## Pressure ratio and activity parameters from the flux over a Cu–Sn melt

The atoms that leave a two-component melt carry information on two properties at once: the ratio of the vapour pressures of the pure elements and the interaction of the elements in the liquid. Here both are inferred from flux ratios taken at five compositions and one temperature.

### Premises and the flux ratio

Let A stand for Cu and B for Sn. The mole fraction of Cu in the liquid next to the surface is $x$, that of Sn is $1-x$. The premises are:

- The melt is a single liquid phase at all compositions, and stirring keeps the liquid next to the surface at the composition $x$.
- The vapour is ideal and monatomic, and no evaporated atom returns.
- Each element evaporates into vacuum at the rate it has in equilibrium with its vapour. The evaporation coefficient $\alpha$ is the same for both elements and at all compositions.
- Activities $a_i=\gamma_i x_i$ refer to the pure liquids at the temperature $T$ of the melt, whose vapour pressures are $p_A$ and $p_B$.

In a Maxwellian gas with number density $n$ and atomic mass $m$, the number of atoms that strike unit area in unit time is

$$
n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_\mathrm{B}T}}\;e^{-mv^2/2k_\mathrm{B}T}\,dv
= n\sqrt{\frac{k_\mathrm{B}T}{2\pi m}}=\frac{p}{\sqrt{2\pi m k_\mathrm{B}T}} .
$$

In equilibrium the partial pressure of element $i$ is $\gamma_i x_i p_i$, and evaporation balances the fraction $\alpha$ of the impinging atoms that condenses. The number flux into vacuum is therefore $J_i=\alpha\gamma_i x_i p_i/\sqrt{2\pi m_i k_\mathrm{B}T}$, and the ratio of number fluxes is

$$
r\equiv\frac{J_A}{J_B}=\frac{\gamma_A\,x\,p_A}{\gamma_B\,(1-x)\,p_B}\sqrt{\frac{m_B}{m_A}} .
$$

The known factors are moved to the side of the data. This defines the reduced reading

$$
y\equiv\ln\frac{r(1-x)}{x}-\frac12\ln\frac{m_B}{m_A}=\ln\frac{p_A}{p_B}+\ln\frac{\gamma_A}{\gamma_B}.
$$

### A model for the activity coefficients

The molar excess Gibbs energy is modelled with two parameters,

$$
\frac{G^\mathrm{ex}}{RT}=x(1-x)\,\bigl[L_0+L_1u\bigr],\qquad u=2x-1 .
$$

For $n_A$ and $n_B$ moles, $\ln\gamma_A$ and $\ln\gamma_B$ are the derivatives of the total excess energy over $RT$ with respect to $n_A$ and $n_B$. Their difference is the derivative of the molar quantity with respect to $x$. With $x(1-x)=(1-u^2)/4$ and $d/dx=2\,d/du$,

$$
\ln\frac{\gamma_A}{\gamma_B}=2\frac{d}{du}\left[\frac{1-u^2}{4}(L_0+L_1u)\right]=-L_0\,u-L_1\,q(u),\qquad q(u)=\frac{3u^2-1}{2}.
$$

The functions $u$ and $q$ are the Legendre polynomials of degree one and two. With $b=\ln(p_A/p_B)$ the model reads

$$
y=b-L_0u-L_1q(u).
$$

It is linear in its three unknowns. Both polynomials integrate to zero over $-1<u<1$, so $b$ is the mean of $y$ over the full range of composition. This is why flux ratios over alloys can yield the pressure ratio of the pure elements without a reading on either pure liquid.

### The data

The readings below were made for this exercise and rounded as data are. The melt is at 1500 K, with a standard deviation of 5 K in the thermometer reading, and all five runs share the same temperature. The atomic masses are 63.546 amu for Cu and 118.71 amu for Sn.

| $x$ | $r=J_\mathrm{Cu}/J_\mathrm{Sn}$ |
|---|---|
| 0.1 | 0.0621 |
| 0.3 | 0.181 |
| 0.5 | 0.593 |
| 0.7 | 3.17 |
| 0.9 | 45.4 |

The standard deviation of each $\ln r$, rounding included, is $\sigma_r=$ 0.03. That of each reported mole fraction is $\sigma_x=$ 0.002. All errors have zero mean and are independent of one another.

The task is to find $p_\mathrm{Cu}/p_\mathrm{Sn}$, $L_0$ and $L_1$ with their uncertainties, and from them the composition that evaporation leaves unchanged.

### The estimator

Ordinary least squares minimises $\sum_i(y_i-b+L_0u_i+L_1q_i)^2$. The compositions lie symmetrically about $x=1/2$, so $\sum u_i=0$ and $\sum u_iq_i=0$. The equation for $L_0$ then separates from the other two. Let bars denote means over the five readings, and let

$$
S_u=\sum_i u_i^2,\qquad S_q=\sum_i(q_i-\bar q)^2 .
$$

Setting the three derivatives to zero gives

$$
L_0=-\frac{\sum_i u_iy_i}{S_u},\qquad
L_1=-\frac{\sum_i(q_i-\bar q)\,y_i}{S_q},\qquad
b=\bar y+\bar q\,L_1 .
$$

For the data, $S_u=$ 1.60, $S_q=$ 0.806 and $\bar q=$ −0.0200. The estimates are

$$
b=-0.299,\qquad L_0=-1.392,\qquad L_1=-1.093.
$$

### How errors enter one reading

An error in composition acts twice: through the factor $(1-x)/x$ in $y$, and through the point at which the model is evaluated. Both effects follow from the model for the raw reading,

$$
\ln r=b+\frac12\ln\frac{m_B}{m_A}+\ln\frac{x}{1-x}-L_0u-L_1q(u).
$$

Its slope with respect to $x$ is

$$
s(x)=\frac{1}{x(1-x)}-2L_0-6L_1u .
$$

This slope is also the second derivative of $G^\mathrm{mix}/RT$, since the ideal part $x\ln x+(1-x)\ln(1-x)$ has the first derivative $\ln[x/(1-x)]$.

Suppose that the reported mole fraction exceeds the true one by $e_i$, and that $\ln r_i$ carries the error $\eta_i$. The flux ratio belongs to the true composition $x_i-e_i$. Relative to the model at the reported composition, the reading is off by

$$
\varepsilon_i=\eta_i-s(x_i)\,e_i
$$

to first order in $e_i$. Its variance is

$$
\sigma_i^2=\sigma_r^2+s(x_i)^2\sigma_x^2 .
$$

With $s$ evaluated at the estimates, the readings and their standard deviations are:

| $x$ | $y$ | fitted $y$ | $s(x)$ | $\sigma_i$ |
|---|---|---|---|---|
| 0.1 | -0.894 | -0.910 | 8.6 | 0.035 |
| 0.3 | -1.174 | -1.140 | 4.9 | 0.032 |
| 0.5 | -0.835 | -0.846 | 6.8 | 0.033 |
| 0.7 | -0.006 | -0.026 | 10.2 | 0.036 |
| 0.9 | 1.306 | 1.318 | 19.1 | 0.049 |

The slope also tests the premise of a single phase, which requires $s>0$ throughout. Because $1/[x(1-x)]\ge4$ and the estimated $L_1$ is negative, $s\ge4-2L_0+6L_1=$ 0.224. This bound is positive, so the estimated model has no unstable composition.

### How errors reach the parameters

The estimators are linear in the readings, with weights that depend on the reported compositions alone. Hence

$$
\delta L_0=-\sum_i\frac{u_i}{S_u}\varepsilon_i,\qquad
\delta L_1=-\sum_i\frac{q_i-\bar q}{S_q}\varepsilon_i,
$$

$$
\delta b=\sum_i\left[\frac15-\frac{\bar q\,(q_i-\bar q)}{S_q}\right]\varepsilon_i .
$$

For independent $\varepsilon_i$ the variance of each parameter is the sum of its squared weights times $\sigma_i^2$. For example,

$$
\sigma_{L_0}^2=\frac{\sum_i u_i^2\sigma_i^2}{S_u^2},\qquad
\sigma_{L_1}^2=\frac{\sum_i (q_i-\bar q)^2\sigma_i^2}{S_q^2}.
$$

The pressure ratio is $e^b$, with the first-order standard deviation $e^b\sigma_b$. The results are:

| quantity | estimate | standard deviation |
|---|---|---|
| $b$ | -0.299 | 0.017 |
| $p_\mathrm{Cu}/p_\mathrm{Sn}$ | 0.742 | 0.013 |
| $L_0$ | -1.392 | 0.032 |
| $L_1$ | -1.093 | 0.043 |

The molar interaction energy $\Omega_0=RTL_0$ also takes up the error of the thermometer. The fit of $L_0$ does not use the thermometer reading, so the two errors are independent and

$$
\sigma_{\Omega_0}^2=(RT\sigma_{L_0})^2+(RL_0\sigma_T)^2 .
$$

This gives $\Omega_0=$ -17.36 kJ/mol with a standard deviation of 0.41 kJ/mol.

### Two combinations free of parameters

Five readings and three parameters leave two independent checks. For equally spaced compositions, the combinations

$$
D_3=y_5-2y_4+2y_2-y_1,\qquad D_4=y_1-4y_2+6y_3-4y_4+y_5
$$

vanish for every quadratic function of $u$, and therefore for every choice of $b$, $L_0$ and $L_1$. Their variances follow from the squared coefficients:

$$
\sigma_{D_3}^2=\sigma_5^2+4\sigma_4^2+4\sigma_2^2+\sigma_1^2,\qquad
\sigma_{D_4}^2=\sigma_1^2+16\sigma_2^2+36\sigma_3^2+16\sigma_4^2+\sigma_5^2 .
$$

The data give $D_3=$ -0.137 with $\sigma_{D_3}=$ 0.113, and $D_4=$ 0.123 with $\sigma_{D_4}=$ 0.282. Both lie within two standard deviations of zero, so at this level the readings do not contradict the two-parameter form.

### The composition that evaporation leaves unchanged

The melt keeps its composition when the atoms leave in the ratio in which the melt contains them, $r=x/(1-x)$. Define

$$
H(u)=\ln\frac{r(1-x)}{x}=b+\ell-L_0u-L_1q(u),\qquad \ell=\frac12\ln\frac{m_B}{m_A}.
$$

The condition $H=0$ is the quadratic equation $\tfrac32L_1u^2+L_0u-(b+\ell+\tfrac12L_1)=0$. With

$$
\Delta=\sqrt{L_0^2+6L_1\left(b+\ell+\tfrac12L_1\right)},
$$

its roots are $u=(-L_0\pm\Delta)/(3L_1)$. For the estimates, the upper sign gives $u_o=$ −1.14, which lies outside the physical range. The lower sign gives

$$
u^*=\frac{-L_0-\Delta}{3L_1}=0.286,\qquad x^*=\frac{1+u^*}{2}=0.643.
$$

The melt approaches this composition. Let $N$ be the number of atoms in the melt and $S$ its surface area. From $dN_A/dt=-SJ_A$ and $dN_B/dt=-SJ_B$,

$$
\frac{dx}{dt}=-\frac{S}{N}\bigl[(1-x)J_A-xJ_B\bigr]=-\frac{S\,x\,J_B}{N}\bigl(e^{H}-1\bigr).
$$

In factored form $H=-\tfrac32L_1(u-u^*)(u-u_o)$. Since $L_1<0$ and $u_o<-1$, $H$ has the sign of $u-u^*$ for all alloys. A melt richer in Cu than $x^*$ loses Cu preferentially, and a melt poorer in Cu gains in Cu fraction.

The mole fraction $x$ of Cu runs over the full range in the plot of $H$, with the melt at 1500 K and the parameters held at their estimates $b=$ -0.299, $L_0=$ -1.392 and $L_1=$ -1.093; the points are the five readings. The curve crosses zero only once, at $x^*=$ 0.643, and is negative on the Sn-rich side and positive on the Cu-rich side.

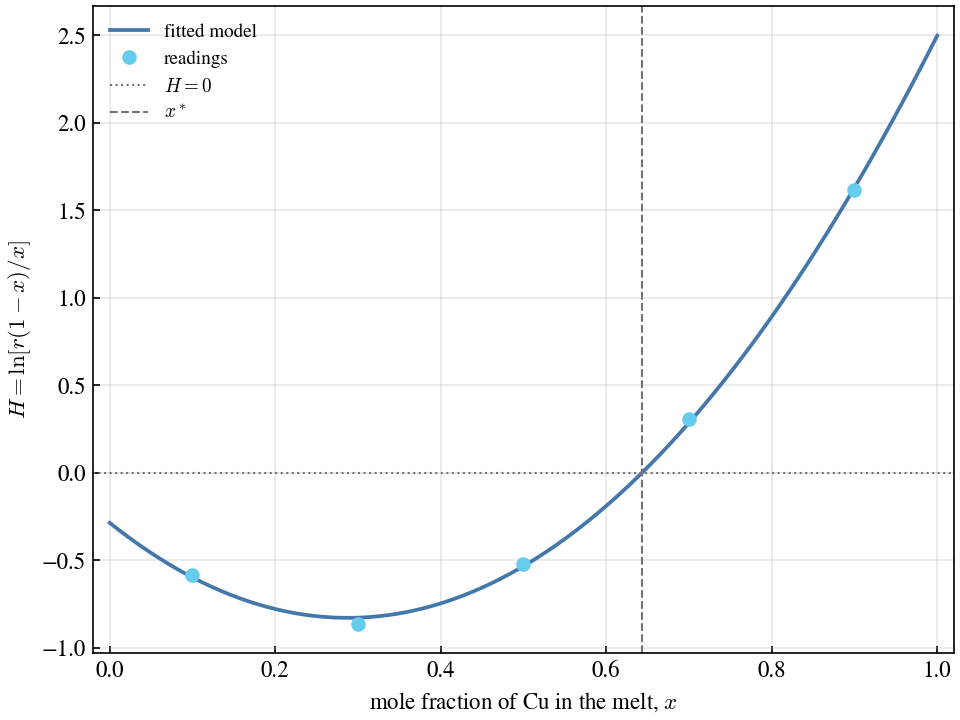

The uncertainty of $x^*$ follows from the condition $H=0$. The slope at the root is $H'(u^*)=-L_0-3L_1u^*=\Delta$, so

$$
\delta x^*=-\frac{\delta b-u^*\delta L_0-q^*\delta L_1}{2\Delta},\qquad q^*=q(u^*).
$$

The three parameter errors share the same $\varepsilon_i$ and are correlated. Inserting their weights before squaring takes this into account:

$$
\sigma_{x^*}^2=\frac{1}{4\Delta^2}\sum_i a_i^2\sigma_i^2,\qquad
a_i=\frac15+\frac{u^*u_i}{S_u}+\frac{(q^*-\bar q)(q_i-\bar q)}{S_q}.
$$

The result is $x^*=$ 0.643 with a standard deviation of 0.005.

### Problems

**1. A common calibration error.** The detector overstates every flux ratio by the same factor $1+\kappa$, with $\kappa=$ 0.05. Which parameters change, and what is the corrected $x^*$?

*Solution.* Every $y_i$ is too large by $\ln(1+\kappa)$. Because $\sum u_i=0$ and $\sum(q_i-\bar q)=0$, a constant shift leaves $L_0$ and $L_1$ unchanged and passes in full into $b$. The corrected pressure ratio is $e^b/(1+\kappa)=$ 0.706. With $b$ replaced by $b-\ln(1+\kappa)$, the quadratic equation gives $x^*=$ 0.653. The same argument covers unequal evaporation coefficients that do not depend on composition: the intercept is then $\ln(\alpha_Ap_A/\alpha_Bp_B)$, and flux ratios alone cannot separate its factors.

**2. A third interaction parameter.** Add $x(1-x)L_2u^2$ to $G^\mathrm{ex}/RT$. Find $L_2$ from the data, and the change it makes in the other parameters.

*Solution.* The new term adds $2\,d[(1-u^2)u^2/4]/du\cdot L_2=L_2(u-2u^3)$ to $y$. This is odd in $u$, so the estimates of $b$ and $L_1$ stay as they are. Let $d$ be the spacing of the $u_i$. The combination $D_3$ removes the linear part and turns $u^3$ into $12d^3$, hence

$$
D_3=-24\,d^3L_2,\qquad L_2=-\frac{D_3}{24\,d^3}=0.089.
$$

With the $\sigma_i$ of the table, its standard deviation is $\sigma_{D_3}/(24d^3)=$ 0.074. The two-parameter estimate of $L_0$ had absorbed part of the new term. The revised value is

$$
L_0'=L_0+L_2\left(1-\frac{2\sum_iu_i^4}{S_u}\right)=-1.400.
$$